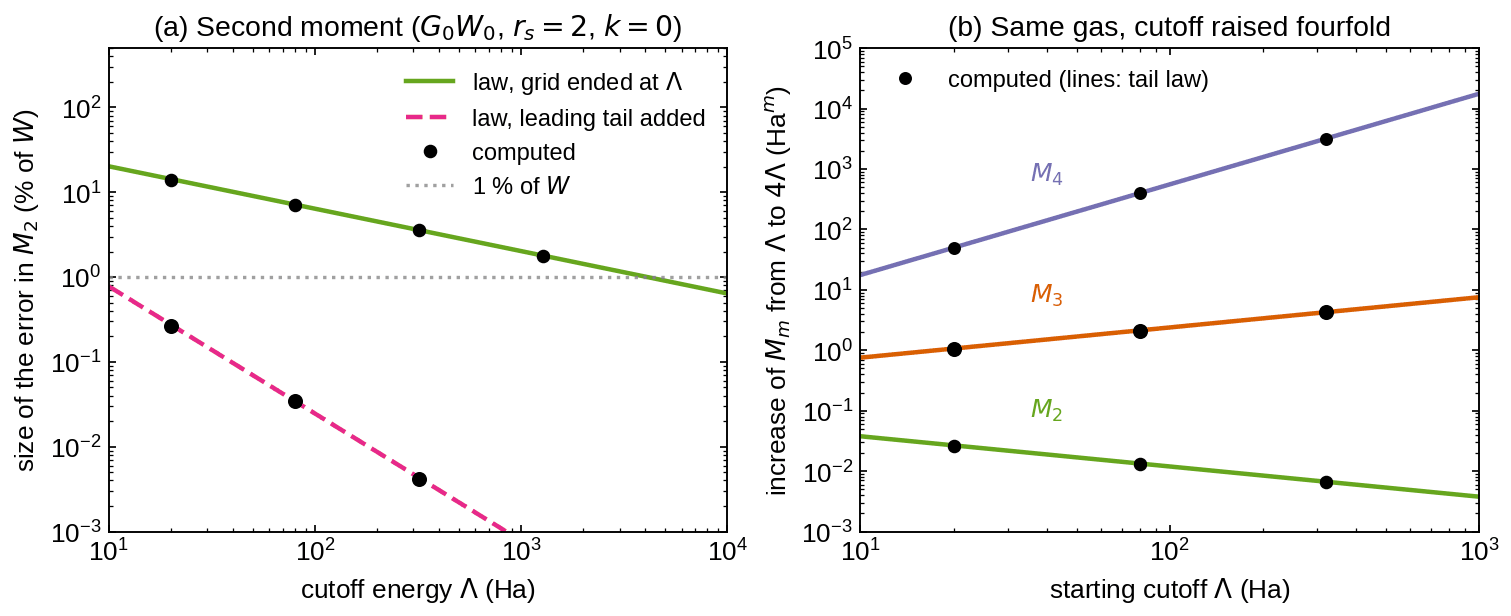

The system is a uniform electron gas with $r_s=2$, treated in the $G_0W_0$ approximation. Its spectral function $A(\omega)$ gives the probability density for adding or removing an electron with momentum $k=0$ at energy $\omega$. The moments are $M_m=\int\omega^m A\,d\omega$, and $W=M_2-M_1^2$ is the variance.

1. **Panel (b) has three straight lines.** On logarithmic axes, that means power laws. Neighbouring dots differ fourfold in $\Lambda$. Along $M_4$ the increase climbs from about 50 to about 400, a factor of $8=4^{3/2}$, so the slope is $3/2$.

2. **Each line down loses one unit of slope.** Lowering $m$ by one removes one factor of $\omega$ from the integrand. The slopes follow $m-\tfrac52$, which requires $A\propto\omega^{-7/2}$ at high energy.

3. **The sign of the slope decides whether a moment exists.** For $M_3$, every fourfold extension of the grid adds more than the last, so the integral diverges. For $M_2$ the additions shrink by half each time, and their sum is finite.

4. **Convergence can still be expensive.** In panel (a), follow the green line past its last dot to the dotted line and read off the cutoff. To halve the error again, multiply your reading by four, because the error falls as $\Lambda^{-1/2}$.

5. **The dashed line starts below the dotted one.** Here the leading tail beyond $\Lambda$ has been integrated by formula and added. What remains comes from the tail's next term, smaller by a factor of order $1/\Lambda$, so the slope steepens to $-3/2$.

**Now a new case.** Let all spins be parallel, add another electron of that spin, and include second-order exchange, which $G_0W_0$ omits. Parallel spins avoid each other at short range, and the estimated tail drops to $\omega^{-9/2}$. Which lines in panel (b) would now fall?

*Answer:* the slopes become $m-\tfrac72$. $M_3$ takes over the slope that $M_2$ has here and converges; $M_2$ falls more steeply still. Only $M_4$ keeps rising, with the slope now drawn for $M_3$.